## When does an underfill front stall behind a row of copper pillars?

**Question.** Underfill is drawn by capillarity between a chip and a substrate and passes through rows of copper pillars. The pillar pitch is 40 µm, the chip-to-substrate gap is 30 µm, and the sidewalls are clean. Behind the narrowest point between two pillars the channel widens again, so the sidewalls may start to hold the liquid back. What is the driving pressure at each position behind the throat, and under what condition does the front stop before it has left the row?

---

## Answer

The driving pressure at angle $\phi$ past the throat is

$$
P(\phi)=2\gamma\left[\frac{\cos\theta_s}{h}+\frac{\cos(\theta_b+\phi)}{p-d\cos\phi}\right],\qquad 0\le\phi\le\frac{\pi}{2}.
$$

The front stalls if $P$ reaches zero in this range before the front touches the next row. The range ends at $\pi/2$ because there the two contact lines on a pillar meet at its rear point. The derivation follows.

### 1. Premises and conventions

- The pillars are vertical cylinders of diameter $d$. They stand in a row along $y$ with pitch $p>d$, and the liquid advances along $+x$. The gap is $h$.
- The liquid has surface tension $\gamma$. Its contact angles, measured through the liquid, are $\theta_s$ on both plates and $\theta_b$ on the sidewalls. Both are constant, with $0\le\theta_s,\theta_b<\pi/2$.
- The front is modelled as a curve in plan view, extended vertically over the height $h$. Its surface energy is therefore $\gamma h$ per unit length of the curve.
- All channels of the row fill alike, and each front is symmetric about the midline of its channel.
- The motion is quasi-static: inertia and gravity are left out, and at each liquid volume the front takes its equilibrium shape.
- The air and the liquid reservoir are both at ambient pressure. The path from the reservoir to the front has a finite, positive flow resistance.
- $P$ is the air pressure minus the liquid pressure just behind the front, evaluated for a front in equilibrium. Positive $P$ draws liquid forward.

Take one channel, between pillar centres at $(0,0)$ and $(0,p)$. The contact point on the lower pillar is

$$
\left(\tfrac d2\sin\phi,\ \tfrac d2\cos\phi\right),
$$

so $\phi=0$ is the throat and $\phi=\pi/2$ is the rear point of the pillar. The distance between the two contact points of the front is

$$
w(\phi)=p-d\cos\phi .
$$

### 2. Shape of the front

Let $L$ be the length of the front, $A$ the liquid area ahead of the throat line $x=0$, and $\ell$ the wetted sidewall length ahead of that line, all in plan view. By Young's law, wetting a unit area of solid changes the energy by $-\gamma\cos\theta$. Up to a constant, the energy of one channel is

$$
E=\gamma h\,(L-\ell\cos\theta_b)-2\gamma A\cos\theta_s .
$$

Displace the front by $\delta n$ towards the air, with each end sliding a distance $\delta t$ forward along its wall. If $K$ is the plan-view curvature, positive where the front bulges towards the air, then

$$
\delta L=\int K\,\delta n\,ds+\sum_{\rm ends}\cos\theta\,\delta t,\qquad
\delta A=\int\delta n\,ds,\qquad
\delta\ell=\sum_{\rm ends}\delta t ,
$$

where $\theta$ is the actual angle at the wall. For $E$ to be stationary at fixed $A$, $K$ must be the same all along the front, and $\theta$ must equal $\theta_b$. The front is a circular arc meeting the sidewalls at $\theta_b$.

At the lower contact point the wall direction pointing back into the liquid is $(-\cos\phi,\sin\phi)$. Turning it through the liquid by $\theta_b$ gives the direction of the front:

$$
\left(-\cos(\theta_b+\phi),\ \sin(\theta_b+\phi)\right)=(\sin\alpha,\cos\alpha),\qquad
\alpha=\theta_b+\phi-\frac{\pi}{2}.
$$

Thus $\alpha$ is the signed half-opening angle of the arc. A chord $w$ and half-opening $\alpha$ give

$$
K=\frac{2\sin\alpha}{w}=-\frac{2\cos(\theta_b+\phi)}{w}.
$$

### 3. Driving pressure from the energy

Holding the front in equilibrium requires a liquid pressure $dE/dV$ above the air pressure, where $V=hA$. Hence $P=-dE/dV$, and we need $L$, $\ell$ and $A$ as functions of $\phi$. Circle geometry gives

$$
L=\frac{w\alpha}{\sin\alpha},\qquad \ell=d\,\phi,\qquad
A=\frac d2\int_0^\phi w(t)\cos t\,dt+\frac{w^2}{4}\,g(\alpha),
$$

$$
g(\alpha)=\frac{\alpha-\sin\alpha\cos\alpha}{\sin^2\alpha}.
$$

The integral is the area between the throat line and the chord. The last term is the signed circular segment between chord and arc. At $\alpha=0$ the expressions take their limits.

Define

$$
q(\alpha)=\frac{\sin\alpha-\alpha\cos\alpha}{\sin^3\alpha}.
$$

Then $g'(\alpha)=2q$. With $w'=d\sin\phi$ and $\alpha'=1$,

$$
\frac{dA}{d\phi}=w\left[\frac d2\left(\cos\phi+g\sin\phi\right)+\frac w2\,q\right],
\qquad
\frac{dL}{d\phi}=\frac{d\,\alpha\sin\phi}{\sin\alpha}+w\,q\sin\alpha .
$$

Multiply the first expression by $K=2\sin\alpha/w$ and use $g\sin\alpha=\alpha/\sin\alpha-\cos\alpha$:

$$
K\frac{dA}{d\phi}=d\,(\sin\alpha\cos\phi-\cos\alpha\sin\phi)+\frac{d\,\alpha\sin\phi}{\sin\alpha}+w\,q\sin\alpha
=\frac{dL}{d\phi}+d\sin(\alpha-\phi).
$$

Since $\alpha-\phi=\theta_b-\pi/2$, the last term is $-d\cos\theta_b$, which equals $-\cos\theta_b\,d\ell/d\phi$. Therefore

$$
\frac{d}{d\phi}(L-\ell\cos\theta_b)=K\frac{dA}{d\phi},
\qquad
\frac{dE}{d\phi}=\left(\gamma hK-2\gamma\cos\theta_s\right)\frac{dA}{d\phi}.
$$

Dividing by $-h\,dA/d\phi$ gives

$$
P=\frac{2\gamma\cos\theta_s}{h}-\gamma K
=2\gamma\left[\frac{\cos\theta_s}{h}+\frac{\cos(\theta_b+\phi)}{p-d\cos\phi}\right].
$$

**The division is allowed, because $dA/d\phi>0$.** The function $\sin\alpha-\alpha\cos\alpha$ is odd and has derivative $\alpha\sin\alpha\ge0$, so $q>0$ and $g$ is an increasing odd function. If $\alpha\ge0$, every term in $dA/d\phi$ is non-negative and the $q$ term is positive. If $\alpha<0$, set $\beta=\pi/2-\phi$. Then $|\alpha|=\beta-\theta_b\le\beta$, so

$$
\cos\phi+g(\alpha)\sin\phi\ \ge\ \sin\beta-g(\beta)\cos\beta=\frac{\sin\beta-\beta\cos\beta}{\sin^2\beta}\ \ge\ 0 ,
$$

and the $q$ term again makes the sum positive. So $\phi$ grows exactly when liquid enters.

### 4. Why a zero of $P$ is a stall

With both reservoirs at ambient pressure, the inflow is $P$ divided by the flow resistance. At the throat both terms of $P$ are positive, so the front sets out forward. If $P$ falls to zero at an angle $\phi_*$, the inflow vanishes there. Since $P$ is a smooth function of $\phi$, it goes to zero at least linearly, and the front approaches $\phi_*$ without passing it.

Two events can end this stage before a stall:

1. **The front closes behind the pillar.** At $\phi=\pi/2$ the contact points from neighbouring channels coincide and their fronts join. The joined front has no sidewall contact, so its equilibrium shape is a straight line. For $\theta_b>0$ this line lies clear of the pillars just passed, because the arcs it replaces lay at $x\ge d/2$ and bulged forward. Its driving pressure is $2\gamma\cos\theta_s/h>0$.
2. **The front touches the next row.** A new sidewall then enters the problem, and the formula for $P$ no longer applies.

Let the next row stand at distance $s$, centre to centre. An arc with $\alpha>0$ leads its chord by $(w/2)\tan(\alpha/2)$. For $\phi\le\pi/2$ we have $w\le p$ and $\alpha\le\theta_b$, so no point of the front lies beyond $d/2+(p/2)\tan(\theta_b/2)$. The next row begins at $s-d/2$. Touching is therefore excluded in this stage if

$$
s-d>\frac p2\tan\frac{\theta_b}{2}.
$$

### 5. The criterion in closed form

Under this spacing condition, a stall occurs exactly when the minimum of $P$ on $0\le\phi\le\pi/2$ is zero or negative. Differentiating the sidewall term,

$$
\frac{d}{d\phi}\,\frac{\cos(\theta_b+\phi)}{p-d\cos\phi}
=\frac{d\sin\theta_b-p\sin(\theta_b+\phi)}{(p-d\cos\phi)^2}.
$$

It decreases from the throat up to

$$
\phi_m=\pi-\theta_b-\arcsin\left(\frac dp\sin\theta_b\right)
$$

and increases after that. The angle $\phi_m$ is at least $\pi/2$ when $(d/p)\sin\theta_b\le\cos\theta_b$, that is, when $\tan\theta_b\le p/d$.

**Case $\tan\theta_b\le p/d$.** The minimum is at the rear point, $\phi=\pi/2$, where the sidewall term is $-\sin\theta_b/p$. The front stalls if and only if

$$
h\sin\theta_b\ \ge\ p\cos\theta_s .
$$

**Case $\tan\theta_b>p/d$.** The minimum is at $\phi_m$. Let $k=(d/p)\sin\theta_b$ and $C=\sqrt{1-k^2}$. There $\cos(\theta_b+\phi_m)=-C$ and $\cos\phi_m=-C\cos\theta_b+k\sin\theta_b$, so

$$
p-d\cos\phi_m=p(1-k^2)+dC\cos\theta_b=C\,(pC+d\cos\theta_b).
$$

The sidewall term is then $-1/(pC+d\cos\theta_b)$, and the front stalls if and only if

$$
h\ \ge\ \cos\theta_s\left(\sqrt{p^2-d^2\sin^2\theta_b}+d\cos\theta_b\right).
$$

If the spacing condition fails, apply the original test directly: look for a zero of $P$ at an angle smaller than the one at which the front first touches the next row.

### 6. The copper pillar row

The pitch is 40 µm and the gap is 30 µm. The rest is a model system with assumed parameters: pillar diameter 20 µm, row spacing equal to the pitch, surface tension 0.03 N/m, plate angle $\theta_s=$ 30°, and sidewall angle $\theta_b=$ 20° to represent clean copper.

- **Spacing.** The free distance $s-d$ is 20 µm, and $(p/2)\tan(\theta_b/2)$ is 3.53 µm. The front closes behind the pillars before it can touch the next row.
- **Which case.** $\tan\theta_b=$ 0.364 is below $p/d=$ 2, so the smallest driving pressure is at the rear point.
- **Driving pressure.** It falls from 4.55 kPa at the throat to 1.22 kPa at the rear point.

The pressure stays positive, so this model front leaves the row without stalling. With the other parameters unchanged, a stall would require $\cos\theta_s\le(h/p)\sin\theta_b$, which means a plate contact angle of at least 75.1°.

Where behind the throat would the front stop if the plates wetted less well? The plot shows $P(\phi)$ for plate angles $\theta_s$ of 30°, 60° and 85°, with the pitch at 40 µm, the gap at 30 µm, the pillar diameter at 20 µm, the surface tension at 0.03 N/m and the sidewall angle at 20°. The first two curves stay positive up to the rear point, while the third reaches zero at $\phi=$ 75.9°, where the front stalls and never reaches the negative part of the curve.

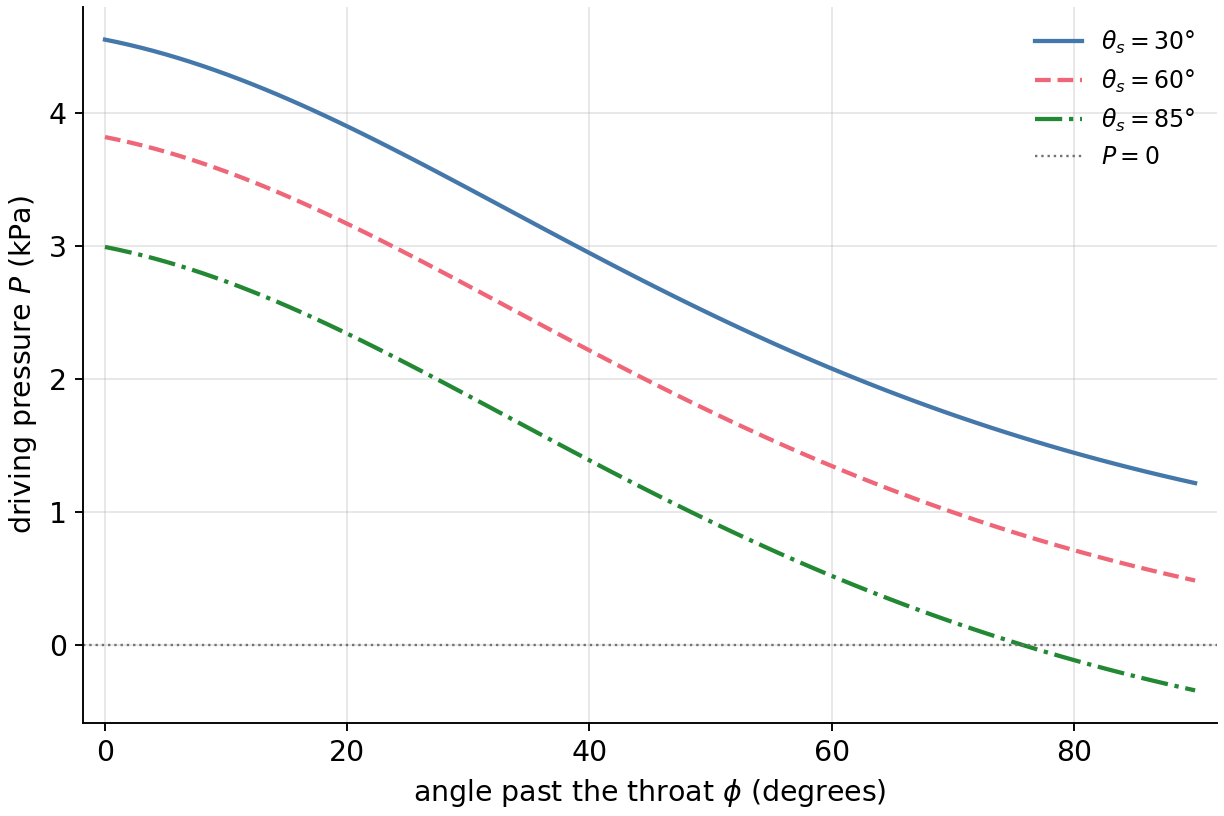

